# The Uehling potential of point and extended nuclei

**Lecturer:** We set $\hbar=c=1$ and $\alpha=e^2/4\pi$. The electron has mass $m$, and $1/m$ is 386 fm. The nucleus is a static spherical charge of density $Z|e|\rho(r)$, with $\rho\ge0$ and $\int d^3r\,\rho=1$. A potential means the potential energy of an electron, and a tilde marks the Fourier transform $\int d^3r\,e^{-i\mathbf q\cdot\mathbf r}$. The Coulomb potential $V$ of the nucleus then has the transform

$$\tilde V(q)=-\frac{4\pi Z\alpha}{q^2}\,\tilde\rho(q),\qquad \tilde\rho(0)=1 .$$

The Uehling potential $U$ is the correction obtained by inserting one free electron loop into the photon line between nucleus and electron. It is of first order in $\alpha$ relative to $V$ and linear in the nuclear charge. We start from the renormalised one-loop polarisation function of a static photon:

$$\tilde U(q)=\Pi(q)\,\tilde V(q),\qquad \Pi(q)=\frac{2\alpha}{\pi}\int_0^1du\;u(1-u)\ln\!\left[1+u(1-u)\frac{q^2}{m^2}\right].\tag{1}$$

**Student:** The unrenormalised loop diverges. What fixes the finite constant left after the subtraction?

**Lecturer:** The definition of $\alpha$ fixes it. The divergent part of $\Pi$ is independent of $q$, and we subtract the whole value at $q=0$. Thus $\Pi(0)=0$, and $\alpha$ is the coupling that governs the force at large distances.

## Problem 1. The loop as a sum of massive propagators

*Write $\Pi(q)/q^2$ as a superposition of terms $1/(q^2+\kappa^2)$, and find $\Pi$ for $q\ll m$.*

**Solution.**

**Student:** Equation (1) contains a logarithm. I see no propagator in it.

**Lecturer:** An integration by parts produces one. Put $u=(1+v)/2$, so that $u(1-u)=(1-v^2)/4$. The integrand is even in $v$, and

$$\Pi=\frac{\alpha}{2\pi}\int_0^1dv\,(1-v^2)\ln\!\left[1+\frac{q^2(1-v^2)}{4m^2}\right].$$

Take $v-v^3/3$ as the antiderivative of $1-v^2$. It vanishes at $v=0$, and the logarithm vanishes at $v=1$, so there is no boundary term:

$$\Pi=\frac{\alpha}{\pi}\int_0^1dv\;\frac{v^2(1-v^2/3)\,q^2}{4m^2+q^2(1-v^2)} .$$

Now substitute $1-v^2=1/t^2$. Then $v\,dv=dt/t^3$, $v=\sqrt{t^2-1}/t$ and $1-v^2/3=\tfrac23\,[1+1/(2t^2)]$, which gives

$$\frac{\Pi(q)}{q^2}=\frac{2\alpha}{3\pi}\int_1^\infty\frac{w(t)\,dt}{q^2+4m^2t^2},\qquad w(t)=\left(\frac1{t^2}+\frac1{2t^4}\right)\sqrt{t^2-1}.\tag{2}$$

The masses $\kappa=2mt$ begin at $2m$, the threshold for an electron–positron pair, and their weight is positive for $t>1$. For small $q$ we need one moment, which is a polynomial integral in $v$:

$$\int_1^\infty\frac{w\,dt}{t^2}=\frac32\int_0^1dv\,v^2\left(1-\frac{v^2}{3}\right)=\frac25,\qquad \Pi(q)\simeq\frac{\alpha\,q^2}{15\pi m^2}.\tag{3}$$

## Problem 2. The point nucleus

*Find the potential $U_{\rm pt}(r)$ for $\tilde\rho=1$, and its forms for $mr\ll1$ and $mr\gg1$.*

**Solution.**

**Lecturer:** The Yukawa function $e^{-\kappa r}/r$ has the transform $4\pi/(q^2+\kappa^2)$, so (2) turns $U_{\rm pt}$ into a sum of Yukawa potentials. Define the functions

$$K_n(x)=\int_1^\infty dt\;w(t)\,t^{\,n-1}e^{-xt},\qquad K_n'(x)=-K_{n+1}(x).\tag{4}$$

The letter $K$ denotes these integrals throughout, and no Bessel function. Then

$$U_{\rm pt}(r)=-\frac{Z\alpha}{r}\,\frac{2\alpha}{3\pi}\,K_1(2mr).\tag{5}$$

**Student:** That strengthens the attraction. A polarised vacuum should screen the nucleus and weaken it.

**Lecturer:** With $\Pi(0)=0$, the number $Z$ is the charge seen from far away, with the screening already included. The sum $V+U_{\rm pt}$ is a Coulomb potential with $Z$ replaced by $Z[1+(2\alpha/3\pi)K_1(2mr)]$. Since $K_1>0$ and $K_1'=-K_2<0$, this effective charge falls towards $Z$ as the distance grows, which is the screening you expect.

**Student:** For small $r$ I cannot expand the exponential. The weight behaves as $1/t$ at large $t$, so even the first term diverges.

**Lecturer:** Separate that tail by writing $w=1/t+(w-1/t)$. The first part gives the exponential integral $E_1(x)=-\ln x-C+O(x)$, where $C$ is Euler's constant. The second part falls as $t^{-5}$, so setting $x=0$ in it makes an error $O(x)$. With $t=\cosh\theta$,

$$w\,dt=\tanh^2\theta\left(1+\frac{1}{2\cosh^2\theta}\right)d\theta=d\!\left(\theta-\tanh\theta+\tfrac16\tanh^3\theta\right).$$

Subtract $dt/t=d\ln\cosh\theta$ and use $\theta-\ln\cosh\theta\to\ln2$ at large $\theta$. This gives $\int_1^\infty(w-1/t)\,dt=\ln2-\tfrac56$, hence $K_1(x)=\ln(2/x)-C-\tfrac56+O(x)$ and

$$U_{\rm pt}\simeq-\frac{Z\alpha}{r}\,\frac{2\alpha}{3\pi}\left[\ln\frac1{mr}-C-\frac56\right],\qquad mr\ll1.\tag{6}$$

**Student:** At large $r$ the lightest mass dominates, so I expect a plain $e^{-2mr}/r$.

**Lecturer:** The exponent is right, but the weight vanishes at the threshold. With $t=1+\tau$ it begins as $w\simeq\tfrac32\sqrt{2\tau}$. Watson's lemma then gives, for large $x$,

$$K_1(x)\simeq\frac{3}{\sqrt2}\,e^{-x}\int_0^\infty d\tau\,\sqrt\tau\,e^{-x\tau}=\frac{3\sqrt{2\pi}}{4}\,\frac{e^{-x}}{x^{3/2}} .$$

Setting $x=2mr$ in this, we obtain

$$U_{\rm pt}\simeq-\frac{Z\alpha}{r}\,\frac{\alpha}{4\sqrt\pi}\,\frac{e^{-2mr}}{(mr)^{3/2}},\qquad mr\gg1.\tag{7}$$

## Problem 3. A level shift to all orders in $Z\alpha$

*For a point nucleus with $Z\alpha<1$, find the shift of the Dirac $1s$ level to first order in $U_{\rm pt}$.*

**Solution.**

**Student:** The potential is linear in $Z\alpha$. Where can the higher orders come from?

**Lecturer:** They come from the state, which solves the Dirac equation in the Coulomb field. The radial probability density of the Dirac–Coulomb ground state, with large and small components summed, is

$$p(r)=\frac{(2\lambda)^{2\gamma+1}}{\Gamma(2\gamma+1)}\,r^{2\gamma}e^{-2\lambda r},\qquad \lambda=Z\alpha m,\qquad \gamma=\sqrt{1-(Z\alpha)^2}.$$

The shift is $\Delta E=\int_0^\infty p\,U_{\rm pt}\,dr$. By (6) the integrand behaves as $r^{2\gamma-1}\ln r$ at the origin, which is integrable because $\gamma>0$. Each Yukawa term gives a gamma-function integral,

$$\int_0^\infty dr\;p(r)\,\frac{e^{-2mtr}}{r}=\frac{\lambda}{\gamma}\left(1+\frac{t}{Z\alpha}\right)^{-2\gamma},$$

and therefore

$$\Delta E=-\frac{2\alpha}{3\pi}\,\frac{(Z\alpha)^2m}{\gamma}\int_1^\infty dt\;w(t)\left(1+\frac{t}{Z\alpha}\right)^{-2\gamma}.\tag{8}$$

As $Z\alpha\to0$, the last factor tends to $(Z\alpha)^2/t^2$, and the moment (3) gives $\Delta E\simeq-4\alpha(Z\alpha)^4m/(15\pi)$. For $Z$ = 50 this leading term is −5.61 eV, while (8) gives −5.29 eV.

**Student:** Both $p$ and $U_{\rm pt}$ assume a point charge, so (8) does not cover a nucleus of finite size.

**Lecturer:** For such a nucleus the shift is $\int p\,U\,dr$, with $p$ taken from the Dirac equation in its own potential $V$ and with $U$ built from its own density $\rho$. We now construct that $U$.

## Problem 4. The extended nucleus

*Reduce $U(r)$ for a bounded spherical density to one radial integral, and find $U(0)$.*

**Solution.**

**Lecturer:** Equation (1) says $\tilde U=\tilde U_{\rm pt}\,\tilde\rho$. By the convolution theorem,

$$U(r)=-Z\alpha\,\frac{2\alpha}{3\pi}\int_1^\infty dt\,w(t)\int d^3r'\,\rho(r')\,\frac{e^{-2mts}}{s},\qquad s=|\mathbf r-\mathbf r'|.$$

The integrand has one sign, so the integrations may be done in any order. Let $\vartheta$ be the angle between $\mathbf r$ and $\mathbf r'$. From $s^2=r^2+r'^2-2rr'\cos\vartheta$ we have $\sin\vartheta\,d\vartheta=s\,ds/(rr')$. The factor $s$ cancels the denominator, and $s$ runs from $|r-r'|$ to $r+r'$:

$$\int d\Omega'\,\frac{e^{-\kappa s}}{s}=\frac{2\pi}{\kappa\,rr'}\left[e^{-\kappa|r-r'|}-e^{-\kappa(r+r')}\right].\tag{9}$$

With $\kappa=2mt$, the extra factor $1/t$ turns $K_1$ into $K_0$. The constants combine to $(2\alpha/3\pi)(\pi/m)=2\alpha/(3m)$, so that

$$\boxed{\,U(r)=-\frac{2Z\alpha^2}{3mr}\int_0^\infty dr'\,r'\rho(r')\left[K_0(2m|r-r'|)-K_0\big(2m(r+r')\big)\right]\,}\tag{10}$$

where

$$K_0(x)=\int_1^\infty dt\;e^{-xt}\left(\frac1{t^3}+\frac1{2t^5}\right)\sqrt{t^2-1}.$$

Because $K_0$ decreases, the bracket is positive and $U$ is negative at every radius.

**Student:** I see two possible singularities. The first argument vanishes at $r'=r$, and the prefactor diverges at $r=0$.

**Lecturer:** The kernel is finite at zero argument. The substitution $t=1/\cos\phi$ gives

$$K_0(0)=\int_0^{\pi/2}d\phi\,\sin^2\phi\left(1+\tfrac12\cos^2\phi\right)=\frac{9\pi}{32}.$$

At the centre, $K_0'=-K_1$ makes the bracket tend to $4mr\,K_1(2mr')$, and its factor $r$ cancels the prefactor:

$$U(0)=-\frac{8Z\alpha^2}{3}\int_0^\infty dr'\,r'\rho(r')\,K_1(2mr').\tag{11}$$

For bounded $\rho$ this converges, since $r'\ln r'$ is integrable at the origin. The finite size thus removes both the $1/r$ and the logarithm of (6).

## Problem 5. Outside the nucleus

*Let $\rho$ vanish beyond a radius $R$. Compare $U$ with $U_{\rm pt}$ for $r>R$, and compare their volume integrals.*

**Solution.**

**Student:** By Gauss's law a spherical charge acts outside like a point charge. The two potentials should coincide there.

**Lecturer:** That argument applies to the kernel $1/s$, and ours is $e^{-\kappa s}/s$. For $r>r'$ the bracket in (9) equals $2e^{-\kappa r}\sinh\kappa r'$. Writing $\langle\cdots\rangle$ for the average over $\rho$, we find

$$U(r)=-\frac{2Z\alpha^2}{3\pi r}\int_1^\infty dt\;w(t)\,e^{-2mtr}\left\langle\frac{\sinh 2mtr'}{2mtr'}\right\rangle,\qquad r>R.\tag{12}$$

For a massless exchange the average would be 1, which is your Gauss result. It also tends to 1 when the nucleus shrinks to a point, and we recover (5). Otherwise $\sinh z/z=1+z^2/6+\dots$ exceeds 1, and

$$\frac{U(r)}{U_{\rm pt}(r)}=1+\frac23\,m^2\langle r^2\rangle\,\frac{K_3(2mr)}{K_1(2mr)}+\dots\tag{13}$$

with all further terms positive. Outside, the extended nucleus has the deeper Uehling potential.

**Student:** Yet spreading the charge made the potential finite at the centre, so there it is shallower. Do the two changes balance?

**Lecturer:** They balance in the volume integral, which is the transform at $q=0$. Equations (1) and (3), with $\tilde\rho(0)=1$, give

$$\int d^3r\;U(r)=-\frac{4Z\alpha^2}{15m^2}\tag{14}$$

for every normalised density. The extra depth integrated over $r>R$ therefore equals the depth lost over $r<R$.

## Problem 6. The shell-model density of $^{120}$Sn

*Construct $\rho(r)$ for 50 protons and 70 neutrons in a spherical oscillator shell model.*

**Solution.**

**Lecturer:** The model treats the protons as independent point charges in an isotropic oscillator well fixed at the origin, and the neutrons as carrying no charge density. We assume an oscillator length $b$ = 2.3 fm. We also assume that the protons fill the orbits $1s$, $1p$, $1d$, $2s$, $1f$, $2p$ and $1g_{9/2}$, and that spin–orbit partners share one radial function. All nuclear numbers below belong to this model.

**Student:** The $1g_{9/2}$ orbit holds 10 of the 18 states of the $g$ shell. Why should the density be spherical, as (10) requires?

**Lecturer:** A filled subshell of angular momentum $j$ suffices. The squared moduli of its spinor spherical harmonics, summed over the $2j+1$ projections, give $(2j+1)/4\pi$ in every direction. Each proton therefore contributes $R_{nl}^2/4\pi$ to the number density. With $y=r^2/b^2$, $n$ radial nodes and the associated Laguerre polynomial $L$,

$$R_{nl}^2=\frac{2\,n!}{b^3\,\Gamma(n+l+\frac32)}\;y^l\left[L_n^{l+1/2}(y)\right]^2e^{-y}.$$

The orbit labels begin with $n+1$. We need $L_0^a=1$ and $L_1^a=1+a-y$. In units of $e^{-y}/(\pi^{3/2}b^3)$ the contributions are:

| Orbit | Protons | Contribution |
|---|---|---|
| $1s$ | 2 | $2$ |
| $1p$ | 6 | $4y$ |
| $1d$ | 10 | $\frac83y^2$ |
| $2s$ | 2 | $\frac43(\frac32-y)^2$ |
| $1f$ | 14 | $\frac{16}{15}y^3$ |
| $2p$ | 6 | $\frac85y(\frac52-y)^2$ |
| $1g_{9/2}$ | 10 | $\frac{32}{189}y^4$ |

Adding them and dividing by $Z=50$ gives the normalised density

$$\rho(r)=\frac{P(y)\,e^{-y}}{Z\pi^{3/2}b^3},\qquad P(y)=\sum_{k=0}^4c_ky^k=5+10y-4y^2+\frac83y^3+\frac{32}{189}y^4.\tag{15}$$

By the virial theorem an oscillator orbit has mean square radius $(2n+l+\tfrac32)b^2$. The shells $2n+l=0,1,2,3,4$ hold 2, 6, 12, 20 and 10 protons, so $\langle r^2\rangle=\tfrac{41}{10}b^2$. The root-mean-square charge radius of the model is 4.66 fm.

## Problem 7. The Uehling potential of the model nucleus

*Evaluate $U$ for the density (15) and compare it with the potential of a point charge $Z=50$.*

**Solution.**

**Lecturer:** Begin at the centre. Since $r\,dr=b^2dy/2$ and $\int_0^\infty y^ke^{-y}dy=k!$, the Coulomb potential there is

$$V(0)=-4\pi Z\alpha\int_0^\infty dr\,r\rho=-\frac{2\alpha S_0}{\sqrt\pi\,b},\qquad S_0=\sum_kc_k\,k!\,.$$

The sum $S_0$ is 27.06, and $V(0)$ is −19.1 MeV. By (11), the ratio $U(0)/V(0)$ is $2\alpha/3\pi$ times the mean of $K_1(2mr)$ with weight $r\rho\,dr$.

The product $2mb$ is 0.0119, so we try the small-argument form $K_1\simeq\ln(1/mb)-\tfrac12\ln y-C-\tfrac56$. The required integral is $\int_0^\infty y^ke^{-y}\ln y\,dy=k!\,(H_k-C)$, where $H_k=1+\frac12+\dots+\frac1k$ and $H_0=0$. With $S_1=\sum_kc_k\,k!\,H_k$, which is 35.80,

$$U(0)\simeq V(0)\,\frac{2\alpha}{3\pi}\left[\ln\frac1{mb}-\frac C2-\frac56-\frac{S_1}{2S_0}\right].\tag{16}$$

This gives −98.9 keV.

**Student:** You dropped the $O(x)$ term of $K_1$. How much does that change?

**Lecturer:** Numerical integration of (11) gives −99.6 keV, so (16) falls short in magnitude by 0.68 %. The central Uehling potential is 0.521 % of the central Coulomb potential. At other radii we insert (15) into (10) and compare with (5):

| $r$ (fm) | $U$ (keV) | $U_{\rm pt}$ (keV) | $U/U_{\rm pt}$ |
|---|---|---|---|
| 0 | −99.56 | $-\infty$ | 0 |
| 2 | −93.44 | −215.4 | 0.4337 |
| 4 | −76.30 | −88.74 | 0.8598 |
| 6 | −53.23 | −51.85 | 1.0266 |
| 10 | −26.12 | −25.68 | 1.0174 |
| 20 | −9.350 | −9.299 | 1.0055 |

The ratio is below 1 at 4 fm and above 1 at 10 fm. The two potentials cross between these radii, and the equal volume integrals (14) require such a crossing.

**Student:** The expansion (13) assumed a sharp edge, and the density (15) has none. Does it still describe the last row?

**Lecturer:** We can compare directly. At 20 fm the $\langle r^2\rangle$ term of (13) predicts that $U/U_{\rm pt}$ exceeds 1 by 0.538 %, and the integral (10) gives 0.550 %.

**Student:** Then the radius seems to be all I need. Why not replace the shell model by a uniform sphere with the same $\langle r^2\rangle$?

**Lecturer:** That sphere has the radius $R=\sqrt{5\langle r^2\rangle/3}$, which is 6.01 fm, and it gives the same $\langle r^2\rangle$ term in (13). At the centre, however, (11) weights the density with $rK_1(2mr)$. Inserting $\rho=3/(4\pi R^3)$ for $r<R$ gives −91.1 keV, against −99.6 keV for the shell model, which is deeper by 9.3 %. The mean square radius fixes the first finite-size correction outside the nucleus, while the depth of the Uehling potential at the centre depends also on the shape of the proton density.

Replacing the shell model by the uniform sphere can be tested away from the centre too: the figure shows the depth $-U$ for $Z$ = 50, with curves for the point charge and the sphere of radius 6.01 fm, from (5) and (10) with the kernels expanded for small argument, and with points for the tabulated shell-model values. Outside the sphere all three nearly coincide. Inside, the point-charge depth keeps growing towards the centre, while the sphere levels off at 91.1 keV, short of the shell model's central depth of 99.6 keV.

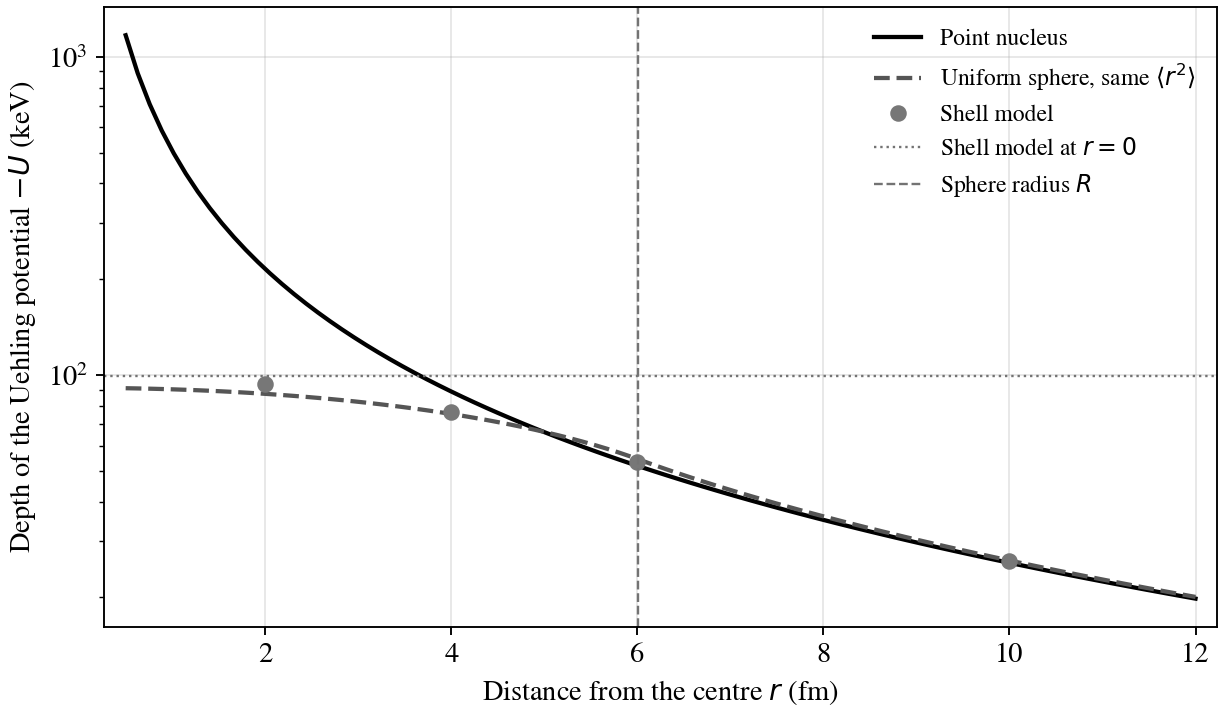

